# When does a threshold switch oscillate by itself?

A switch with negative differential resistance sits behind a load resistor, with a capacitance across it. This guide derives two inequalities, one for the load and one for the capacitance, that make its operating point repel every nearby state. It then shows how repulsion leads to a sustained oscillation in a model of an amorphous GeSe threshold switch. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

A constant supply $V_s>0$ feeds a node through a load $R_L>0$. From the node to ground run the device and, in parallel with it, a capacitance $C>0$. The node voltage is $v$, and the device current $i$ is counted positive from the node to ground. The device has one internal state $x$:

$$i=G(x)\,v,\qquad \frac{dx}{dt}=g(x,v),\qquad G(x)>0 .$$

The functions $G$ and $g$ are smooth. Subscripts denote partial derivatives, $g_x=\partial g/\partial x$ and $g_v=\partial g/\partial v$, and $G'=dG/dx$. Derivatives without a stated argument are taken at the operating point.

Kirchhoff's current law at the node gives the second equation of motion:

$$C\frac{dv}{dt}=\frac{V_s-v}{R_L}-G(x)\,v .$$

At an operating point both time derivatives vanish, so

$$g(x,v)=0,\qquad \frac{V_s-v}{R_L}=G(x)\,v .$$

The first condition defines the dc curve of the device, the second is the load line. Neither contains $C$. Changing the capacitance therefore leaves the operating point where it is and can alter only its stability.

We study a point with $g_x>0$ and a finite dc differential resistance $R_d<0$.

## 2. The slope of the dc curve

**Predict:** is $1/R_d$ equal to $G$, since $i=Gv$?

It is not in general, because $x$ moves along the dc curve as $v$ changes. Since $g_x\neq0$, the implicit function theorem lets us solve $g(x,v)=0$ for $x$ as a function of $v$ near the point. Differentiating $g=0$ along the curve gives

$$g_x\frac{dx}{dv}+g_v=0\quad\Rightarrow\quad \frac{dx}{dv}=-\frac{g_v}{g_x}.$$

The product rule applied to $i=G(x)v$ then yields

$$\frac1{R_d}=\frac{di}{dv}=G+G'v\frac{dx}{dv}=G-\frac{G'v\,g_v}{g_x}.$$

Solved for the product of the two couplings, this reads

$$G'v\,g_v=g_x\left(G-\frac1{R_d}\right). \tag{1}$$

With $R_d<0$ and $g_x>0$ the right-hand side is positive. A rise in $v$ thus drives the state in the direction that raises the current.

## 3. Small deviations

Write $\delta v$ and $\delta x$ for small deviations from the operating point. To first order,

$$\frac{d}{dt}\begin{pmatrix}\delta v\\ \delta x\end{pmatrix}=J\begin{pmatrix}\delta v\\ \delta x\end{pmatrix},\qquad
J=\begin{pmatrix}-\dfrac{G+1/R_L}{C} & -\dfrac{G'v}{C}\\ g_v & g_x\end{pmatrix}.$$

The trace is

$$\operatorname{tr}J=g_x-\frac{G+1/R_L}{C}. \tag{2}$$

**Predict:** the determinant contains $G'v\,g_v$. Which earlier result removes it, and what happens to $G$?

Multiplying out and inserting (1),

$$\det J=\frac1C\left[-g_x\left(G+\frac1{R_L}\right)+g_x\left(G-\frac1{R_d}\right)\right].$$

The two terms in $G$ cancel. With $1/R_d=-1/|R_d|$,

$$\det J=\frac{g_x}{C}\left(\frac1{|R_d|}-\frac1{R_L}\right). \tag{3}$$

So the determinant compares the load with the dc slope, while the trace compares two rates.

## 4. The two conditions

The eigenvalues $\lambda_1,\lambda_2$ of $J$ satisfy $\lambda_1+\lambda_2=\operatorname{tr}J$ and $\lambda_1\lambda_2=\det J$.

**Predict:** which signs of trace and determinant put both eigenvalues in the right half-plane?

Both must be positive, and this suffices:

- If the eigenvalues are real, a positive product gives them equal signs, and a positive sum makes that sign positive.
- If they are a complex pair, each has real part $\tfrac12\operatorname{tr}J$, which is positive.
- Conversely, two eigenvalues with positive real parts have a positive sum. Their product is positive too, as a product of two positive numbers or as $|\lambda_1|^2$.

Since $g_x>0$, equation (3) is positive precisely when $R_L>|R_d|$. Equation (2) is positive precisely when $C$ exceeds a threshold $C_H$. Hence the point is an unstable node or focus if and only if

$$\boxed{\,R_L>|R_d|\quad\text{and}\quad C>C_H=\frac{G+1/R_L}{g_x}\,}. \tag{4}$$

The capacitance condition has a direct reading. With $x$ frozen, the node voltage relaxes in the time $C/(G+1/R_L)$. With $v$ frozen, a deviation of the state grows in the time $1/g_x$. Condition (4) demands that the voltage relax more slowly than the state grows.

**Predict:** can a larger capacitor rescue a load with $R_L<|R_d|$?

It cannot produce a node or focus. The determinant is then negative for every $C$, so the eigenvalues are real with opposite signs and the point is a saddle.

## 5. What happens at equality

Keep $R_L>|R_d|$ and set $C=C_H$. The trace vanishes and the determinant stays positive, so $\lambda=\pm i\omega_H$, where $i$ here is the imaginary unit. Inserting $C_H$ in (3),

$$\omega_H^2=\frac{g_x}{C_H}\left(\frac1{|R_d|}-\frac1{R_L}\right)
=g_x^2\,\frac{1/|R_d|-1/R_L}{G+1/R_L}. \tag{5}$$

Near $C_H$ the eigenvalues remain a complex pair, and their real part is $\tfrac12\operatorname{tr}J$. It crosses zero with nonzero speed:

$$\frac{d}{dC}\operatorname{Re}\lambda\bigg|_{C_H}=\frac{G+1/R_L}{2C_H^2}>0 .$$

These are the hypotheses of the Hopf theorem for a smooth planar system. A family of small periodic orbits therefore branches off the operating point at $C=C_H$, with angular frequency tending to $\omega_H$ as their amplitude tends to zero. The linear terms do not fix the side of $C_H$ on which these orbits lie.

**Predict:** just above $C_H$, is the point a focus or a node?

It is a focus, because the eigenvalues are still complex. To find where the spiral ends, abbreviate

$$a=G+\frac1{R_L},\qquad b=\frac1{|R_d|}-\frac1{R_L},\qquad u=g_xC .$$

The eigenvalues become real when $(\operatorname{tr}J)^2=4\det J$. Multiplied by $C^2$, this is

$$(u-a)^2=4bu\quad\Rightarrow\quad u=a+2b\pm2\sqrt{b(a+b)}=\left(\sqrt{a+b}\pm\sqrt b\right)^2 .$$

The product of the two roots is $a^2$, so the larger one lies above $u=a$, which is the Hopf threshold, and the smaller one below. The unstable point is a focus for $C_H<C<C_N$ and a node for $C\ge C_N$, with

$$C_N=\frac{\left(\sqrt{a+b}+\sqrt b\right)^2}{g_x}. \tag{6}$$

## 6. From repulsion to self-oscillation

An unstable point says that trajectories leave. It does not yet say where they go.

**Predict:** what two further facts would force a trajectory in the plane into a periodic motion?

Suppose that a closed, bounded region cannot be left by trajectories, and that it contains no operating point except our unstable one. A trajectory that starts elsewhere in the region stays there. It cannot accumulate at the unstable point, because that point has a small neighbourhood whose boundary is crossed outwards only. Its limit set therefore contains no operating point, and the Poincaré–Bendixson theorem makes that limit set a periodic orbit. Under these two premises, condition (4) guarantees self-oscillation. The model below satisfies both when its load obeys (9).

## 7. An electrothermal model of the switch

Treat the amorphous GeSe layer as one lump whose temperature lies $\theta x$ above a fixed bath, with $\theta$ a constant temperature scale. The model assumes

$$G=\frac{e^{x}}{R_0},\qquad C_{th}\,\theta\,\frac{dx}{dt}=G v^2-\frac{\theta x}{R_{th}},\qquad \tau=R_{th}C_{th},$$

where $R_0$ is the resistance at bath temperature, $R_{th}$ the thermal resistance and $C_{th}$ the heat capacity. Joule heat raises the temperature, and conduction to the bath lowers it. In the form used above,

$$g=\frac1\tau\left(\frac{R_{th}}{\theta}Gv^2-x\right).$$

**The rate $g_x$.** Since $G'=G$, we have $g_x=(R_{th}Gv^2/\theta-1)/\tau$. On the dc curve $R_{th}Gv^2/\theta=x$, so

$$g_x=\frac{x-1}{\tau}. \tag{7}$$

**The dc curve.** Solving $g=0$ for $v$, and then using $i=Gv$,

$$v=v_0\sqrt x\,e^{-x/2},\qquad i=\frac{v_0}{R_0}\sqrt x\,e^{x/2},\qquad v_0=\sqrt{\frac{\theta R_0}{R_{th}}}.$$

Hence $dv/dx=v(1-x)/(2x)$ and $di/dx=i(1+x)/(2x)$. Their ratio gives

$$\frac1{R_d}=G\,\frac{1+x}{1-x}. \tag{8}$$

**Predict:** where does the negative branch begin?

At $x=1$, where $v$ has its maximum. For $x>1$ both premises hold together, $R_d<0$ and $g_x>0$.

**One operating point.** The supply needed to hold the state $x$ is

$$V_s=v+R_Li,\qquad \frac{dV_s}{dx}=\frac{v}{2x}\left[(1-x)+\frac{R_L}{R_0}e^x(1+x)\right].$$

The bracket is positive for $0<x\le1$. For $x>1$ it is positive when $R_L/R_0>q(x)$, with $q(x)=e^{-x}(x-1)/(x+1)$. The logarithmic derivative of $q$ is $2/(x^2-1)-1$, which changes from positive to negative at $x=\sqrt3$. The requirement for all $x$ is therefore

$$\frac{R_L}{R_0}>q(\sqrt3)=(2-\sqrt3)\,e^{-\sqrt3}. \tag{9}$$

Then $V_s$ rises strictly from zero without bound as $x$ runs from zero to infinity, and each supply voltage has one operating point.

**A region without exit.** Trajectories cannot leave $0\le v\le V_s$, since $dv/dt>0$ at $v=0$ and $dv/dt<0$ at $v=V_s$. They cannot cross to $x<0$, since $dx/dt\ge0$ at $x=0$.

**Predict:** heating grows exponentially with $x$. What quantity can still bound $x$ from above?

The stored energy can, because Joule heat merely moves energy from the capacitor to the layer. With $E=\tfrac12Cv^2+C_{th}\theta x$, the terms $Gv^2$ cancel:

$$\frac{dE}{dt}=\frac{v(V_s-v)}{R_L}-\frac{\theta x}{R_{th}}\le\frac{V_s^2}{4R_L}-\frac{\theta x}{R_{th}}.$$

Choose a constant $E_*>\tfrac12CV_s^2+C_{th}R_{th}V_s^2/(4R_L)$. On the line $E=E_*$ with $0\le v\le V_s$, the thermal part obeys $C_{th}\theta x\ge E_*-\tfrac12CV_s^2$. It follows that $\theta x/R_{th}>V_s^2/(4R_L)$ and $dE/dt<0$. The region $0\le v\le V_s$, $x\ge0$, $E\le E_*$ is closed, bounded and cannot be left. Every operating point lies in it, because there $\theta x=R_{th}v(V_s-v)/R_L\le R_{th}V_s^2/(4R_L)$.

So with (9) satisfied, this model oscillates whenever its operating point satisfies (4).

## 8. Numerical illustration: parasitic capacitance alone

No capacitor is added to the model GeSe switch, so $C$ is the parasitic capacitance of its electrodes and wiring. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| Resistance at bath temperature $R_0$ | 1000 kΩ |
| Temperature scale $\theta$ | 50 K |
| Thermal resistance $R_{th}$ | 10⁷ K/W |
| Thermal time $\tau$ | 2 ns |
| Parasitic capacitance $C$ | 60 fF |

The load is 100 kΩ, and the supply is set so that the layer sits 100 K above the bath at the operating point.

**Operating point.** The state is $x=$ 2. The dc curve gives $v=$ 1.16 V, and the load line requires $V_s=$ 2.02 V. The static resistance $1/G$ is 135 kΩ.

**Load condition.** Equation (8) gives $|R_d|=$ 45.1 kΩ, which is below $R_L$. For uniqueness, $R_L/R_0=$ 0.100 exceeds the bound 0.0474 from (9).

**Predict:** the load passes. Does the parasitic capacitance suffice?

**Capacitance condition.** Equations (4) and (7) give

$$C_H=\frac{\tau\,(G+1/R_L)}{x-1},$$

which is 34.8 fF. The parasitic 60 fF lies above it, so the operating point is unstable. Equation (6) gives $C_N=$ 159 fF, which is larger than the parasitic value, so the point is an unstable focus.

How far can the operating point be moved before the parasitic capacitance no longer suffices? The plot shows $C_H$ and $C_N$ against the layer's temperature above the bath, with the load held at 100 kΩ, the device parameters as in the table, and the supply readjusted for each point. The parasitic 60 fF lies between the two curves, where the point is an unstable focus, from about 74 K to 229 K; outside this window it falls below $C_H$ and the point is stable.

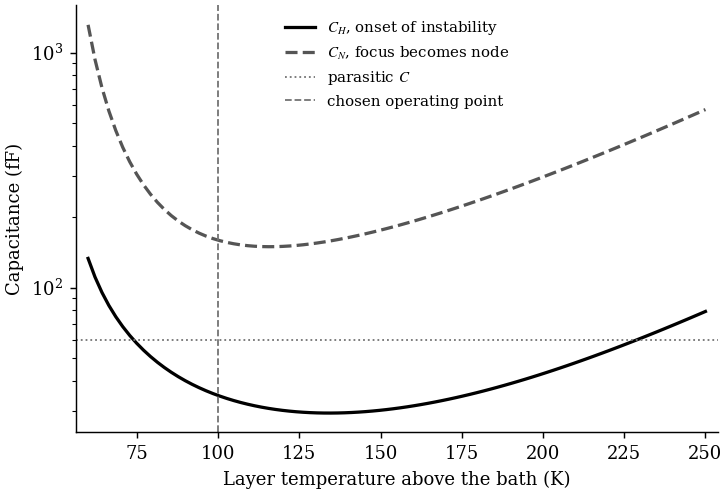

**Time scales.** At the Hopf threshold, (5) gives a period $2\pi/\omega_H$ of 15.0 ns. At the parasitic capacitance, small deviations grow by a factor $e$ in $2/\operatorname{tr}J=$ 9.52 ns while they turn with the period

$$\frac{2\pi}{\sqrt{\det J-(\operatorname{tr}J)^2/4}},$$

which is 20.9 ns. This period belongs to the small initial spiral, not to the final periodic orbit.

Both inequalities in (4) and the uniqueness condition (9) hold. The model switch therefore has a self-sustained oscillation with its parasitic capacitance alone.